**Hamaker constant of free-electron metals as a plasmon series**

Two metal half-spaces with parallel plane faces are separated by a vacuum gap of width d. Both have the lossless Drude permittivity ε(ω) = 1 − ωp²/ω², with ωp² = ne²/(ε₀mₑ) for a free-electron density n. The response is local, the temperature is zero, and retardation is dropped (c → ∞), so that the electric field is E = −∇φ. The surface plasmon frequency is ωs = ωp/√2. W(d) denotes the interaction energy per unit area, with W → 0 as d → ∞, and the Hamaker constant A is defined by

W(d) = −A/(12πd²).

Thus A > 0 means attraction. The double factorial n!! is the product n(n − 2)(n − 4)… down to 1 or 2, with (−1)!! = 1.

**Problem 1. Coupled surface plasmons**

Find the oscillation frequencies that depend on d, for a wave vector of magnitude k > 0 parallel to the faces.

**Solution.** Put the faces at z = ±d/2 and write φ = f(z) exp(i**k**·**r**), where **r** lies in the plane. Wherever ε is a nonzero constant, Gauss's law without free charge gives f″ = k²f. At each face f and εf′ are continuous.

The arrangement is symmetric under z → −z, so f can be chosen even or odd. For the even mode,

f = cosh(kz) in the gap,
f = cosh(kd/2) exp[−k(z − d/2)] for z > d/2.

Continuity of εf′ at z = d/2 requires

k sinh(kd/2) = −εk cosh(kd/2), hence ε = −tanh(kd/2).

Insert the Drude permittivity and use 1 + tanh u = 2/(1 + e^(−2u)):

ω₊² = ωp²/[1 + tanh(kd/2)] = ωs²(1 + e^(−kd)).

For the odd mode sinh and cosh change places, so ε = −coth(kd/2). With 1 + coth u = 2/(1 − e^(−2u)),

ω₋² = ωs²(1 − e^(−kd)).

There remain the bulk oscillations with ε = 0, at ω = ωp. For them εf′ vanishes on the metal side of each face, so f′ = 0 at both edges of the gap. The solution of f″ = k²f with these conditions is f = 0 throughout the gap. The bulk oscillations of each metal therefore do not depend on d, and the two surface modes carry the whole d-dependence.

As d → ∞ both frequencies tend to ωs, the value for a single free surface.

**Problem 2. From zero-point energy to an integral**

Each mode has the zero-point energy ħω/2. Express A as a dimensionless integral, and show that the force is attractive.

**Solution.** Per unit area there are d²k/(2π)² wave vectors in the element d²k. Subtracting the energy at infinite separation gives

W(d) = (ħ/2) ∫ d²k/(2π)² [ω₊ + ω₋ − 2ωs].

Use d²k = 2πk dk and substitute x = kd:

W(d) = [ħωs/(4πd²)] ∫₀^∞ x [√(1 + e^(−x)) + √(1 − e^(−x)) − 2] dx.

The integral contains no d, so W varies as 1/d². Comparison with W = −A/(12πd²) yields

A = 3ħωs J,
J = ∫₀^∞ x [2 − √(1 + e^(−x)) − √(1 − e^(−x))] dx.

To find the sign, set y = e^(−x), with 0 < y < 1 for x > 0. Then

[√(1 + y) + √(1 − y)]² = 2 + 2√(1 − y²) < 4.

The bracket in J is therefore positive, and so are J and A. The force per unit area along the direction of increasing d is

−dW/dd = −A/(6πd³),

which is negative: the metals attract. The even mode is raised above ωs and the odd mode is lowered, and the inequality shows that the lowering is the larger of the two at every k.

**Problem 3. The plasmon series**

Expand the integrand of J in powers of e^(−x) and integrate term by term.

**Solution.** For j ≥ 1 the binomial coefficient of the square root is

C(1/2, j) = (1/2)(−1/2)(−3/2)…(−(2j − 3)/2)/j!
= (−1)^(j−1) (2j − 3)!!/(2^j j!)
= (−1)^(j−1) (2j − 3)!!/(2j)!!.

In √(1 + y) + √(1 − y) the odd powers cancel and the even powers double. With j = 2m,

2 − √(1 + y) − √(1 − y) = 2 Σ_{m≥1} [(4m − 3)!!/(4m)!!] y^(2m).

All terms are positive for 0 < y < 1, so the sum and the integral may be interchanged. Each term needs

∫₀^∞ x e^(−2mx) dx = 1/(4m²).

Therefore

J = Σ_{m≥1} [1/(2m²)] (4m − 3)!!/(4m)!!.

Since (4m)!! = 4m (4m − 2)!!, this is

J = (1/8) Σ_{m≥1} m^(−3) (4m − 3)!!/(4m − 2)!!.

Multiplication by 3ħωs gives the result:

**A = (3/8) ħωs S, S = Σ_{m≥1} m^(−3) (4m − 3)!!/(4m − 2)!!.**

For m = 1 the ratio of double factorials is 1/2, and the first term of A is 3ħωs/16.

**Problem 4. The same series from reflections**

Rewrite the zero-point energy as an integral over imaginary frequencies ω = iξ. Recover the series and identify the process that its m-th term describes.

**Solution.** For positive a and b,

∫₀^∞ ln[(ξ² + a²)/(ξ² + b²)] dξ = π(a − b).

Indeed, both sides vanish at a = b, and the derivative of the left side with respect to a is ∫₀^∞ 2a/(ξ² + a²) dξ = π. Apply this to a = ω₊ and a = ω₋, each with b = ωs, and add:

ω₊ + ω₋ − 2ωs = (1/π) ∫₀^∞ ln{(ξ² + ω₊²)(ξ² + ω₋²)/(ξ² + ωs²)²} dξ.

From Problem 1, the numerator equals (ξ² + ωs²)² − ωs⁴e^(−2kd). Hence

ω₊ + ω₋ − 2ωs = (1/π) ∫₀^∞ ln[1 − Δ²e^(−2kd)] dξ, Δ = ωs²/(ξ² + ωs²).

The quantity Δ has a direct meaning. Let a potential e^(−kz) in vacuum (z < 0) meet a metal at z > 0. The reflected part is r e^(kz) and the transmitted part is t e^(−kz). Continuity of f and εf′ gives 1 + r = t and 1 − r = εt, so that

r = −(ε − 1)/(ε + 1).

At imaginary frequency ε(iξ) = 1 + ωp²/ξ², and (ε − 1)/(ε + 1) = ωp²/(2ξ² + ωp²) = Δ. Thus r = −Δ. The product Δ²e^(−2kd) is the factor for one round trip: two reflections and two crossings of the gap.

Now expand −ln(1 − q) = Σ_{m≥1} q^m/m and integrate over k:

∫₀^∞ k ln[1 − Δ²e^(−2kd)] dk = −[1/(4d²)] Σ_{m≥1} Δ^(2m)/m³.

Inserting this into W gives

W = −[ħ/(16π²d²)] ∫₀^∞ Σ_{m≥1} Δ^(2m)/m³ dξ,

A = [3ħ/(4π)] ∫₀^∞ Σ_{m≥1} Δ^(2m)/m³ dξ.

With ξ = ωs x, the m-th term contains ωs I_{2m}, where I_j = ∫₀^∞ dx/(1 + x²)^j. To evaluate it, integrate the identity

d/dx [x/(1 + x²)^j] = (1 − 2j)/(1 + x²)^j + 2j/(1 + x²)^(j+1)

from 0 to ∞. For j ≥ 1 the left side contributes zero, so I_{j+1} = [(2j − 1)/(2j)] I_j. Starting from I₁ = π/2,

I_{2m} = (π/2) (4m − 3)!!/(4m − 2)!!.

The prefactor becomes [3ħωs/(4π)](π/2) = (3/8)ħωs, and the series of Problem 3 returns term by term. The m-th term is the contribution of m round trips across the gap.

**Problem 5. Summing the series with a bound**

Bound the remainder after M terms and evaluate S.

**Solution.** Write b_m = (4m − 3)!!/(4m − 2)!! and let S_M be the sum of the first M terms. Successive ratios obey

b_{m+1}/b_m = (4m − 1)(4m + 1)/[4m(4m + 2)] < 1,

because (4m − 1)(4m + 1) = 16m² − 1 is smaller than 16m² + 8m. The b_m therefore decrease. Since u^(−3) also decreases,

0 < S − S_M < b_{M+1} Σ_{m>M} m^(−3) < b_{M+1} ∫_M^∞ u^(−3) du = b_{M+1}/(2M²).

The recurrence for b_m, starting from b₁ = 1/2, gives these values:

| M | S_M | upper bound on S − S_M |
|---|---|---|
| 1 | 0.50000 | 0.16 |
| 2 | 0.53906 | 0.031 |
| 4 | 0.55145 | 0.0058 |
| 8 | 0.55445 | 0.0011 |
| 40 | 0.55520 | 2.0 × 10⁻⁵ |

The last row fixes S to three figures as 0.555, and

A = 0.208 ħωs.

The single-round-trip term supplies 90.1 percent of this value. Keeping that term alone underestimates A, because every omitted term is positive.

At which wave vectors does the single-round-trip term fall short? The full integrand of J is plotted against x = kd, together with its m = 1 term and the sum of its first two terms from Problem 3. The missing area lies mostly below x = 1, where the second term recovers part of it, while at larger x the three curves merge.

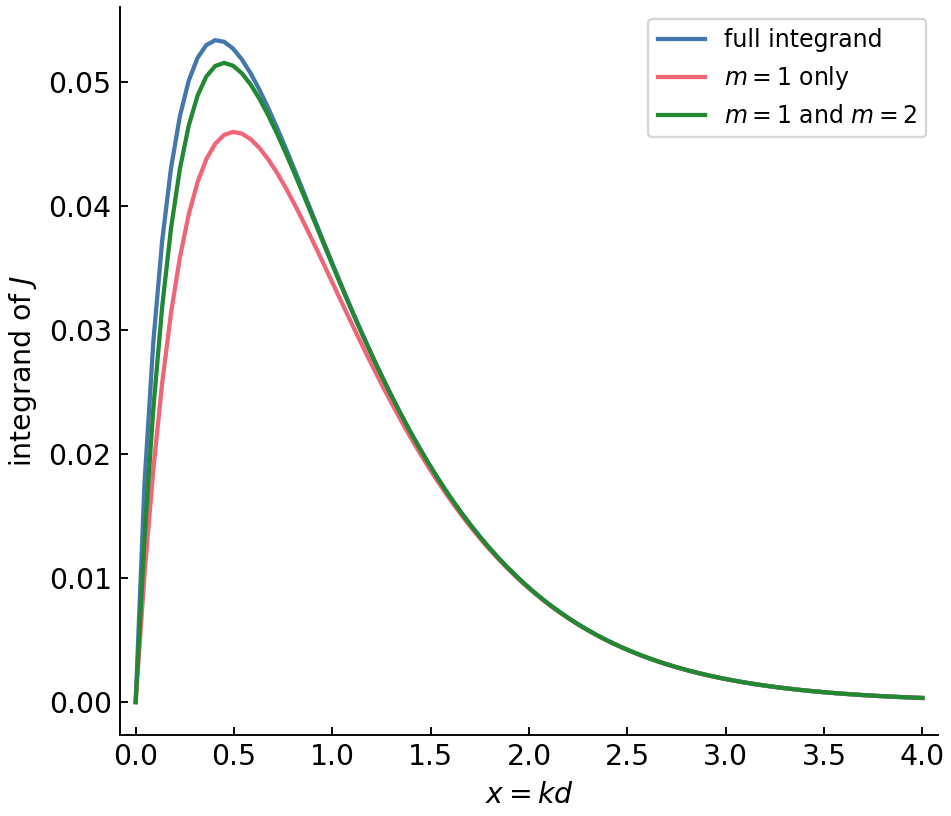

**Problem 6. Two gold films facing each other before bonding**

Two gold films, each of thickness t = 500 nm, face each other across a vacuum gap d = 2 nm. Each is fixed to a rigid substrate, and the substrates are held in place. In the free-electron estimate the films have an assumed electron density n = 6 × 10²² cm⁻³, electrons of the free mass mₑ, and no polarizable background.

(a) Find A.
(b) Find the interaction energy and the attractive pressure.
(c) Find how far the attraction stretches the films, and whether the gap may be treated as fixed. Take the film normal along [001] and C11 = 192.44 GPa for gold (room temperature; listed by D. N. Blaschke).

**Solution.** (a) The surface plasmon frequency follows from ωs² = ne²/(2ε₀mₑ). The corresponding quantum is

ħωs = 6.43 eV.

The series then gives

A = (3/8)ħωs S = 1.34 eV = 2.15 × 10⁻¹⁹ J.

This value belongs to the model with the assumed density. Because ωs varies as √n and S is a pure number, A varies as √n: doubling the density multiplies A by √2.

Two premises can be compared with the geometry. The integral over x = kd gives k the scale 1/d, and the surface fields decay into the metal as e^(−kz). Treating the films as half-spaces thus presupposes t ≫ d; here t/d = 250. Dropping retardation presupposes ω ≪ ck, which at ω = ωs and k = 1/d reads ωs d/c ≪ 1; here ωs d/c = 0.065.

(b) From the definition of A,

W = −A/(12πd²) = −0.00142 J/m².

The magnitude of the attractive pressure is

P = A/(6πd³) = 1.42 MPa.

The two are linked by P = 2|W|/d, as the 1/d² law requires.

(c) Treat the attraction as a normal traction P on each film surface, pulling it toward the opposite film. The rigid substrate prevents lateral strain. For a cubic crystal with its normal along [001], the normal stress is then C11 times the normal strain. This estimate combines the zero-temperature pressure with the room-temperature stiffness. The tensile strain is

P/C11 = 7.39 × 10⁻⁶.

Each film surface moves outward by t P/C11 = 3.70 pm. The two displacements close the gap by

δ = 2tP/C11 = 7.39 pm,

which is 0.37 percent of d. Since P varies as d^(−3), the closure raises the pressure by the fraction 3δ/d to first order, or 1.1 percent. To within this correction the gap may be treated as fixed, and the values in (b) stand for the free-electron films.